# Dilution against coagulation: how many aerosol particles survive

A hot exhaust line releases tungsten oxide particles into a larger duct. Two processes lower the number concentration $N$ (particles per volume of gas). Dilution spreads the particles over more gas and leaves their count unchanged. Coagulation joins two particles into one and lowers the count. The problems below separate the two effects and give the surviving count.

**Premises and conventions**

- A parcel of plume gas has volume $V(t)$, with $V(0)=V_0$. Its dilution ratio is $D(t)=V(t)/V_0$.
- The entrained air carries no particles and mixes uniformly into the parcel at once. No particle leaves the parcel.
- Particles are neither formed from vapour nor evaporated, deposited or broken up. Each collision joins two particles permanently.
- The kernel $K$ is constant: any given pair of particles in the volume $V$ collides at the rate $K/V$, whatever the particle sizes.
- The count is large and is treated as a continuous mean, without fluctuations.

## Problem 1: The balance equation

**Task.** Find the equation for $N(t)$ when the parcel grows at the constant dilution rate $L$, so that $D=e^{Lt}$.

**Solution.** Let $P=NV$ be the count in the parcel. It contains $P(P-1)/2$ distinct pairs, which becomes $P^2/2$ for large $P$. Each pair collides at the rate $K/V$, and each collision removes one particle from the count:

$$\frac{dP}{dt}=-\frac{K}{2}\,\frac{P^2}{V}.$$

The factor $1/2$ prevents each pair from being counted twice. Now define the dilution-corrected number

$$M(t)=N(t)\,D(t)=\frac{P(t)}{V_0}.$$

This is the present count divided by the original volume. Dividing the equation for $P$ by $V_0$ gives

$$\frac{dM}{dt}=-\frac{K}{2}\,\frac{M^2}{D(t)}.$$

For $D=e^{Lt}$, insert $M=Ne^{Lt}$. The left side is $e^{Lt}(dN/dt+LN)$ and the right side is $-\tfrac{K}{2}N^2e^{Lt}$. Hence

$$\frac{dN}{dt}=-LN-\frac{K}{2}N^2 .$$

If a coagulation coefficient $K'$ is instead defined by the loss term $-K'N^2$, then $K'=K/2$. The two definitions must not be mixed.

## Problem 2: The surviving number

**Task.** Solve for $M(t)$ with $N(0)=N_0$, and find its limit at long times for $L>0$.

**Solution.** Divide the equation for $M$ by $-M^2$. The left side becomes the derivative of $1/M$:

$$\frac{d}{dt}\frac{1}{M}=\frac{K}{2D(t)}.$$

Integration from $0$ to $t$, with $M(0)=N_0$, gives a result for any dilution history:

$$\frac{1}{M(t)}=\frac{1}{N_0}+\frac{K}{2}\int_0^t\frac{dt'}{D(t')}.$$

For $D=e^{Lt}$ the integral is $(1-e^{-Lt})/L$, so

$$N(t)\,e^{Lt}=\frac{N_0}{1+\dfrac{KN_0}{2L}\left(1-e^{-Lt}\right)}.$$

As $t\to\infty$ the exponential in the denominator vanishes:

$$\boxed{\;N(t)\,e^{Lt}\;\longrightarrow\;\frac{N_0}{1+\dfrac{KN_0}{2L}}\;}$$

The concentration $N$ itself tends to zero, while the count in the growing parcel tends to a positive value. Every constant $L>0$ therefore freezes coagulation. The size of $L$ sets how much of the count is left.

For $L\to0$ at fixed $t$, the factor $(1-e^{-Lt})/L$ tends to $t$, and

$$N(t)=\frac{N_0}{1+KN_0t/2}.$$

Without dilution the count falls towards zero.

## Problem 3: What sets the plateau, and when it is reached

**Task.** Write the surviving fraction with one dimensionless group. Find the largest plateau that a denser source can produce, and the time scale of freezing.

**Solution.** Define

$$\Lambda=\frac{KN_0}{2L},\qquad f_\infty=\frac{1}{1+\Lambda}.$$

The group $\Lambda$ is the dilution time $1/L$ divided by the initial coagulation time $2/(KN_0)$. At $\Lambda=1$ half of the particles survive.

The plateau $M_\infty=N_0f_\infty$ obeys

$$\frac{1}{M_\infty}=\frac{1}{N_0}+\frac{K}{2L}>\frac{K}{2L},\qquad\text{so}\qquad M_\infty<\frac{2L}{K}.$$

Raising $N_0$ brings the plateau closer to $2L/K$ but never past it.

For the time scale, subtract the finite-time result from its limit:

$$\frac{1}{M_\infty}-\frac{1}{M(t)}=\frac{K}{2L}\,e^{-Lt}.$$

The total rise of $1/M$ is $K/(2L)$. At time $t$ the fraction $e^{-Lt}$ of this rise is still to come. The approach to the plateau, measured by $1/M$, thus has the time constant $1/L$, which contains neither $K$ nor $N_0$.

## Problem 4: Untouched particles and mean size

**Task.** Let $f=M/N_0$ be the surviving fraction of the count. Find the fraction of original particles that have never collided, and the mean solid volume of a surviving particle.

**Solution.** Let $M_1$ be the dilution-corrected number of particles that have never collided. Each of them can meet any other particle, so it collides at the rate $KN=KM/D$. Therefore

$$\frac{1}{M_1}\frac{dM_1}{dt}=-\frac{KM}{D}=2\,\frac{1}{M}\frac{dM}{dt}.$$

The last step uses the equation for $M$ from Problem 1. Both numbers start at $N_0$, so integration gives

$$\frac{M_1}{N_0}=f^2 .$$

Of the original count, a fraction $f^2$ remains as untouched particles, and a fraction $f-f^2$ is present as aggregates.

Coagulation conserves the solid volume. If every particle starts with the solid volume $v_0$, the same total is now shared by a fraction $f$ of the count, and the mean is

$$\bar v=\frac{v_0}{f}.$$

A sphere with this mean solid volume has the diameter

$$d_{\bar v}=d_0\,f^{-1/3},$$

where $d_0$ is the diameter of a sphere with volume $v_0$.

## Problem 5: Dilution that stops

**Task.** A plume in a duct can entrain air until it fills the whole flow. Let dilution run at the rate $L$ until $D=D_m$, then let the gas travel for a further time $t_r$ at constant $D_m$. Find the surviving fraction.

**Solution.** Mixing ends at

$$t_m=\frac{\ln D_m}{L}.$$

The integral from Problem 2 has two parts:

$$\int_0^{t_m+t_r}\frac{dt'}{D}=\frac{1}{L}\left(1-\frac{1}{D_m}\right)+\frac{t_r}{D_m}.$$

Multiplication of the result for $1/M$ by $N_0$ gives

$$\frac{1}{f}=1+\frac{KN_0}{2L}\left(1-\frac{1}{D_m}\right)+\frac{KN_0t_r}{2D_m}.$$

The last term grows linearly with $t_r$. With dilution stopped, the surviving fraction therefore tends to zero as $t_r$ grows. The plateau of Problem 2 belongs to dilution that continues.

## Problem 6: Tungsten oxide plume in a main fab duct

**Task.** A branch line delivers a plume flow of 0.02 m³/s into a main duct. The total flow downstream is 1 m³/s, and the fully mixed gas travels for another 10 s. Both flows are steady and refer to the same temperature and pressure. All plume gas at one cross-section has the same age.

The model uses an assumed inlet concentration $N_0$ of 2 × 10¹⁵ m⁻³, an assumed kernel $K$ of 2 × 10⁻¹⁵ m³/s and an assumed dilution rate $L$ of 4 s⁻¹. All particles start with an assumed volume-equivalent diameter $d_0$ of 20 nm. Find the surviving count and the mean size at the end of the duct.

**Solution.** In steady flow, a parcel passes each cross-section in the same time interval. Its volume is therefore proportional to the local plume flow, and $D_m$ is the ratio of total flow to branch flow: 50. Mixing ends after $t_m$ = 0.978 s.

The initial coagulation rate $KN_0/2$ is 2 s⁻¹, which gives $\Lambda$ = 0.500. The formulas of Problems 2 and 5 then yield:

| Case | Surviving fraction of the count |
|---|---|
| Dilution continues without end | 0.667 |
| End of mixing in the duct | 0.671 |
| End of the duct | 0.529 |
| Same total time without dilution | 0.0436 |

At the end of the duct the concentration is $fN_0/D_m$ = 2.12 × 10¹³ m⁻³. The particle flow is $fN_0Q_0$ = 2.12 × 10¹³ s⁻¹, where $Q_0$ is the branch flow.

The concentration has fallen by a factor of 94.5. Dilution contributes the factor 50, and coagulation contributes the factor $1/f$ = 1.89. Multiplied by $D_m$, the concentration at the end of the duct gives $fN_0$, and comparison with $N_0$ shows the loss by coagulation.

By Problem 4, a fraction 0.280 of the original particles arrives untouched. The sphere with the mean solid volume has a diameter of 24.7 nm. These values belong to the model with its assumed parameters.

## Problem 7: Can faster mixing preserve the count?

**Task.** For the same duct, a surviving fraction of 0.9 is requested. Find the dilution rate that would give it under endless dilution, and decide whether faster mixing alone can reach it in the duct.

**Solution.** Solving $f_\infty=1/(1+\Lambda)$ for $L$ gives

$$L=\frac{KN_0}{2}\,\frac{f_\infty}{1-f_\infty},$$

which is 18 s⁻¹ for the requested fraction.

In the duct, $D_m$ and $t_r$ are fixed. The mixing term in Problem 5 is positive and vanishes as $L\to\infty$, so for every finite $L$

$$f<\frac{1}{1+KN_0t_r/(2D_m)}.$$

This bound equals 0.714 and lies below the request. Faster mixing alone cannot meet it, because the particles also coagulate after mixing.

Endless dilution and the duct are compared by their surviving fractions as the dilution rate $L$ varies, with $KN_0/2$ = 2 s⁻¹ fixed for both, and $D_m$ = 50 and $t_r$ = 10 s for the duct. The curve for endless dilution crosses the requested fraction at $L$ = 18 s⁻¹, whereas the curve for the duct levels off just below its bound and never reaches the request.

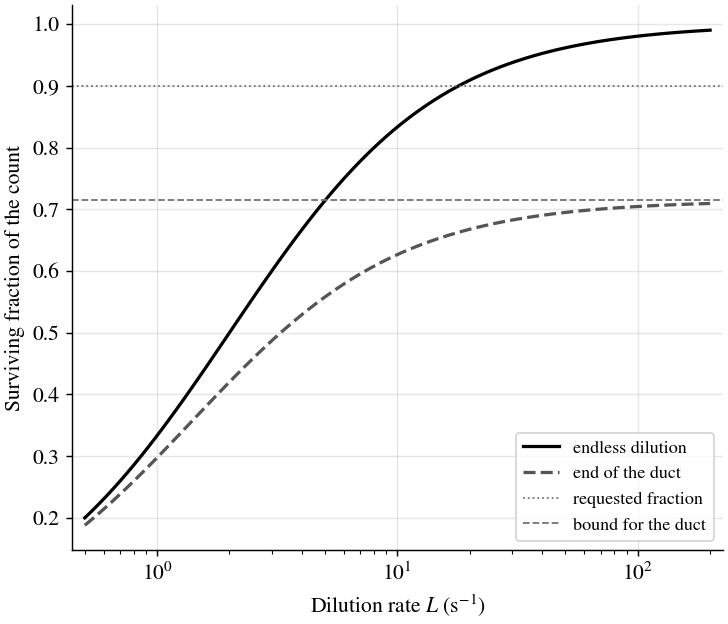

With $D_m$ and $N_0$ unchanged, the time after mixing would have to satisfy

$$t_r<\frac{2D_m}{KN_0}\left(\frac{1}{f}-1\right),$$

which is 2.78 s. This limit corresponds to instantaneous mixing. At a finite $L$, the mixing term uses up part of the allowance, and the permitted time is shorter.